# Kohn–Sham inversion for two electrons in a singlet

I use Hartree atomic units: energies in hartree, lengths in bohr. The system is a non-relativistic two-electron atom with a clamped point nucleus of charge $Z$, so $v_{\rm ext}=-Z/r$. Its ground state is a bound, spherical spin singlet. The density $n$ integrates to 2, is positive, and is smooth away from the nucleus. I take the Kohn–Sham ground state to be one orbital $\phi$, occupied twice, in a local potential $v_s$ that vanishes at infinity. The Hartree quantities are

$$v_H(\mathbf r)=\int\frac{n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r',\qquad U=\frac12\int n\,v_H\,d^3r .$$

## Problem 1. From the density to the potential

*Given $n$, find $\phi$ and $v_s$ in closed form.*

**Solution.** Two electrons in one orbital give $n=2|\phi|^2$. A ground-state orbital in a local potential can be chosen real and positive, so

$$\phi=\sqrt{n/2}.$$

The orbital satisfies $-\tfrac12\nabla^2\phi+v_s\phi=\varepsilon\phi$. Since $\phi$ has no zeros I may divide by it, and the factor $1/\sqrt2$ cancels:

$$v_s=\varepsilon+\frac{\nabla^2\sqrt n}{2\sqrt n}. \tag{1}$$

To write this with $n$ itself, I start from $\nabla\sqrt n=\nabla n/(2\sqrt n)$. A second derivative gives

$$\frac{\nabla^2\sqrt n}{2\sqrt n}=\frac{\nabla^2 n}{4n}-\frac{|\nabla n|^2}{8n^2}.$$

For a spherical density I prefer the logarithmic derivative $g=\phi'/\phi=n'/(2n)$. Then $\phi''/\phi=g'+g^2$, and the radial Laplacian $\phi''+2\phi'/r$ turns (1) into

$$v_s=\varepsilon+\tfrac12\,(g'+g^2)+\frac gr. \tag{2}$$

The normalisation of $n$ drops out of $g$, so the potential depends on the shape of the density alone. What remains open is the constant $\varepsilon$.

## Problem 2. Is this orbital the lowest one?

*Show that $\phi=\sqrt{n/2}$ is the ground state of the potential (1), and not an excited state.*

**Solution.** I write a real trial function as $\psi=f\phi$, which is possible because $\phi>0$. I take $f$ smooth enough, and decaying suitably, for the surface terms below to vanish. Expanding the gradient,

$$|\nabla\psi|^2=\nabla\phi\cdot\nabla(f^2\phi)+\phi^2|\nabla f|^2 .$$

Integration by parts turns the first term into $-\int f^2\phi\,\nabla^2\phi\,d^3r$. By (1), $v_s-\varepsilon=\nabla^2\phi/(2\phi)$, so the potential energy measured from $\varepsilon$ contributes $+\tfrac12\int f^2\phi\,\nabla^2\phi\,d^3r$. With the factor $\tfrac12$ of the kinetic energy the two cancel:

$$\int\Big[\tfrac12|\nabla\psi|^2+(v_s-\varepsilon)\psi^2\Big]d^3r=\tfrac12\int\phi^2|\nabla f|^2\,d^3r\ \ge 0 .$$

No trial function lies below $\varepsilon$, and equality requires constant $f$, that is $\psi\propto\phi$. A complex trial function splits into its real and imaginary parts, each of which obeys the same inequality.

## Problem 3. The tail of the density fixes the constant

*Let $I$ be the ionisation energy. Find the leading decay of $n$, the value of $\varepsilon$, and the leading tail of $v_s$.*

**Solution.** Let $\Psi(\mathbf r_1,\mathbf r_2)$ be the spatial part of the interacting ground state, with energy $E$. My premise is that when electron 1 is far away, the leading part of $\Psi$ leaves the other electron in the ground state $\chi$ of the one-electron ion:

$$\Psi(\mathbf r_1,\mathbf r_2)\to f(r_1)\,\chi(\mathbf r_2),\qquad n\to 2f^2 .$$

The ion has energy $E_+$, and $I=E_+-E$. I project the Schrödinger equation on $\chi$. The spherical charge $|\chi|^2$ repels the distant electron as $1/r$, so

$$\frac{\nabla^2 f}{2f}\to I-\frac{Z-1}{r}. \tag{3}$$

I try $f=r^b e^{-\kappa r}$. Direct differentiation gives

$$\frac{\nabla^2 f}{2f}=\frac{\kappa^2}{2}-\frac{\kappa(b+1)}{r}+\frac{b(b+1)}{2r^2}.$$

Matching the constant and the $1/r$ term with (3) yields

$$\kappa=\sqrt{2I},\qquad b=\frac{Z-1}{\sqrt{2I}}-1 .$$

The leftover $1/r^2$ term does not disturb this. A further factor $1+c/r$ in $f$ adds $\kappa c/r^2$ at that order, and $c=-b(b+1)/(2\kappa)$ removes the leftover. Up to a constant factor,

$$n\to r^{2b}\,e^{-2\sqrt{2I}\,r}. \tag{4}$$

Now I insert the tail into (1), assuming that the asymptotic form may be differentiated term by term. Since $\sqrt n\propto f$ at large $r$, equation (3) gives

$$v_s\to\varepsilon+I-\frac{Z-1}{r}.$$

The convention $v_s(\infty)=0$ then requires

$$\varepsilon=-I,\qquad v_s\to-\frac{Z-1}{r}. \tag{5}$$

## Problem 4. Kinetic energy

*Express the Kohn–Sham kinetic energy $T_s$ through $n$, and recover (1) from a variational principle.*

**Solution.** Each of the two electrons contributes $\tfrac12\int|\nabla\phi|^2d^3r$. With $\phi=\sqrt{n/2}$ I have $|\nabla\phi|^2=|\nabla n|^2/(8n)$, hence

$$T_s=\int\frac{|\nabla n|^2}{8n}\,d^3r. \tag{6}$$

For the variation I put $u=\sqrt n$, so that $T_s=\tfrac12\int|\nabla u|^2d^3r$. Then $\delta T_s=-\int(\nabla^2u)\,\delta u\,d^3r$ with $\delta u=\delta n/(2u)$, and

$$\frac{\delta T_s}{\delta n}=-\frac{\nabla^2\sqrt n}{2\sqrt n}.$$

Making $T_s+\int v_s n\,d^3r$ stationary at fixed electron number, with multiplier $\mu$, gives $\delta T_s/\delta n+v_s=\mu$. This is (1) with $\mu=\varepsilon$.

I also want a sum rule for checking numbers later. Multiplying the orbital equation by $2\phi$ and integrating gives

$$T_s+\int n\,v_s\,d^3r=2\varepsilon. \tag{7}$$

As a trial run I take $n=(2\zeta^3/\pi)e^{-2\zeta r}$. Here $g=-\zeta$, and (6) gives $T_s=\zeta^2$.

## Problem 5. Exchange and what is left for correlation

*Find $E_x$ and $v_x$, and isolate the correlation potential.*

**Solution.** Exchange energy is defined as the electron repulsion in the Kohn–Sham determinant minus $U$. The spatial part of the determinant is $\phi(\mathbf r_1)\phi(\mathbf r_2)$, so its repulsion is

$$\iint\frac{\phi^2(\mathbf r)\,\phi^2(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'=\frac14\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'=\frac U2 .$$

Subtracting $U$ leaves

$$E_x=-\frac U2. \tag{8}$$

I vary $n$ within the two-electron singlet densities. Since $\delta U=\int v_H\,\delta n\,d^3r$, the exchange potential is $-v_H/2$ plus a constant, because $\delta n$ integrates to zero. Requiring $v_x(\infty)=0$ removes the constant:

$$v_x=-\frac{v_H}{2}. \tag{9}$$

For the exponential density of Problem 4,

$$v_H=\frac2r-2\Big(\zeta+\frac1r\Big)e^{-2\zeta r},\qquad U=\frac{5\zeta}{4},\qquad E_x=-\frac{5\zeta}{8}.$$

The Kohn–Sham potential is $v_s=v_{\rm ext}+v_H+v_x+v_c$. With (9) this becomes

$$v_c=v_s-v_{\rm ext}-\frac{v_H}{2}. \tag{10}$$

At large $r$ the three terms contribute $-(Z-1)/r$, $+Z/r$ and $-1/r$. They sum to zero, so $v_c$ has no $1/r$ tail.

## Problem 6. A model density with both ends right

*Build a simple density that has the tail (4) and the correct cusp at the nucleus, and invert it.*

**Solution.** Kato's cusp theorem for a spherical density at a point nucleus reads $n'(0)=-2Z\,n(0)$, that is $g(0)=-Z$. A single exponential cannot serve. It has $g=-\zeta$ everywhere, and (2) with $v_s(\infty)=0$ gives $v_s=-\zeta/r$. The cusp then asks for $\zeta=Z$, while (5) asks for $\zeta=Z-1$.

So I assume the shape

$$\phi=A\Big(1+\frac ra\Big)^b e^{-\kappa r},\qquad g=-\kappa+\frac{b}{r+a}, \tag{11}$$

with $\kappa$ and $b$ from Problem 3. The tail is built in. The cusp condition $-\kappa+b/a=-Z$ fixes the length

$$a=\frac{b}{\kappa-Z}=\frac{\kappa-Z+1}{\kappa\,(Z-\kappa)},$$

which is positive for $Z-1<\kappa<Z$.

I put $g$ into (2) with $\varepsilon=-\kappa^2/2$. The constants cancel, leaving

$$v_s=-\frac{\kappa b}{r+a}+\frac{b(b-1)}{2(r+a)^2}-\frac\kappa r+\frac{b}{r(r+a)} .$$

The last term splits as $(b/a)\,[1/r-1/(r+a)]$ with $b/a=\kappa-Z$. The coefficient of $1/r$ becomes $-Z$. The coefficient of $1/(r+a)$ becomes $Z-\kappa-\kappa b$, which equals 1 because $\kappa b=Z-1-\kappa$. Therefore

$$v_s=-\frac Zr+\frac1{r+a}+\frac{b(b-1)}{2(r+a)^2}. \tag{12}$$

The first term is the nucleus, and the other two are screening. Near the nucleus $r v_s\to-Z$, and far away $r v_s\to-(Z-1)$.

I define an effective charge $Z_{\rm eff}=-r v_s$ and abbreviate $d=b(b-1)/2$. Then

$$\frac{dZ_{\rm eff}}{dr}=-\frac{(a-d)\,r+a(a+d)}{(r+a)^3}.$$

If $a>d>0$, the effective charge falls monotonically from $Z$ to $Z-1$.

## Problem 7. Li⁺

*Apply the chain to Li⁺, with $Z=3$ and the given ionisation energy $I$ = 2.780 hartree.*

**Solution.** First come the results that need $I$ and $Z$ but no model density. The orbital energy is $\varepsilon$ = −2.780 hartree. The decay constant is $\kappa$ = 2.358 bohr⁻¹, and the power is $b$ = −0.1518. The density therefore decays as $r^{2b}e^{-2\kappa r}$ with $2b$ = −0.3036 and $2\kappa$ = 4.716 bohr⁻¹. The potential tends to $-2/r$.

For the rest I use the assumed shape (11). The value of $\kappa$ lies between 2 and 3, so $a$ is positive: $a$ = 0.2365 bohr. I also find $d$ = 0.0874 bohr⁰, which as a number is positive and smaller than $a$, so the monotonic fall of $Z_{\rm eff}$ applies.

The effective charge $Z_{\rm eff}=-rv_s$ of the model is compared here with its two limits, $Z$ at the nucleus and $Z-1$ far away, for $Z=3$ and $I$ = 2.780 hartree. More than half of the fall is complete at $r=a$, where $Z_{\rm eff}$ = 2.41. Further out the curve flattens and approaches the lower limit slowly.

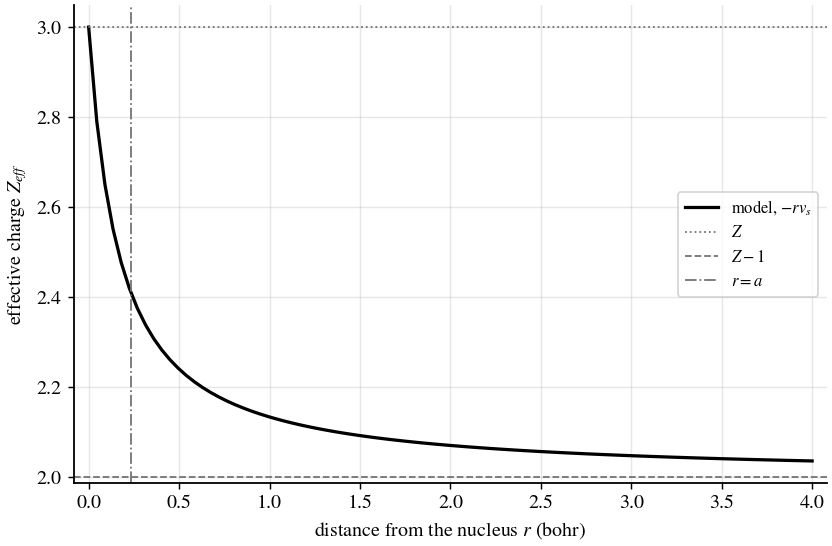

I normalise $n$ to 2 numerically. Because $n'=2gn$, the kinetic energy (6) reads

$$T_s=4\pi\int_0^\infty \frac{n\,g^2}{2}\,r^2\,dr .$$

For the Hartree energy I count each pair of shells once, with the outer radius in the denominator:

$$U=(4\pi)^2\int_0^\infty r\,n(r)\int_0^r s^2n(s)\,ds\,dr .$$

The model gives, in hartree:

| Quantity | Value |
|---|---|
| $T_s$ | 6.631 |
| $\int n\,v_s\,d^3r$ | −12.19 |
| $U$ | 3.176 |
| $E_x=-U/2$ | −1.588 |
| $\int n\,v_{\rm ext}\,d^3r$ | −15.44 |

The first two rows add up to $2\varepsilon$ = −5.560 hartree, as (7) demands. This tests the potential (12) and the kinetic energy together.

The potentials follow from (12) and (9), with

$$v_H(r)=4\pi\left[\frac1r\int_0^r s^2n(s)\,ds+\int_r^\infty s\,n(s)\,ds\right].$$

| $r$ (bohr) | $v_s$ (hartree) | $Z_{\rm eff}$ | $v_x$ (hartree) |
|---|---|---|---|
| 1/4 | −9.57 | 2.39 | −2.17 |
| 1/2 | −4.48 | 2.24 | −1.64 |
| 1 | −2.13 | 2.13 | −0.976 |
| 2 | −1.04 | 2.07 | −0.500 |
| 4 | −0.509 | 2.04 | −0.250 |

In the last row $v_x$ agrees with $-1/r$ to the printed figures: the point lies outside nearly all of the model charge.

I do not insert these columns into (10) and call the result the correlation potential of Li⁺. That equation needs the external potential that belongs to the density used, and I have not shown that the model density is an interacting ground-state density for $-3/r$.

An energy comparison is safer. The determinant built from the model orbital has the energy

$$E_D=T_s+\int n\,v_{\rm ext}\,d^3r+\frac U2 ,$$

which comes to −7.2221 hartree. The one-electron ion Li²⁺ has energy $-Z^2/2$, so the given $I$ implies a ground-state energy $E=-Z^2/2-I$ = −7.2800 hartree. The Rayleigh–Ritz principle requires $E_D\ge E$, and the numbers comply, with a gap of 0.058 hartree. The best determinant with one doubly occupied orbital cannot lie above $E_D$, so its own distance from $E$ is at most this gap.

For Li⁺ the inversion thus fixes $\varepsilon$, the density tail and the potential tail from $I$ and $Z$, under the premises of Problem 3. The tabulated energies and potentials belong to the assumed shape (11).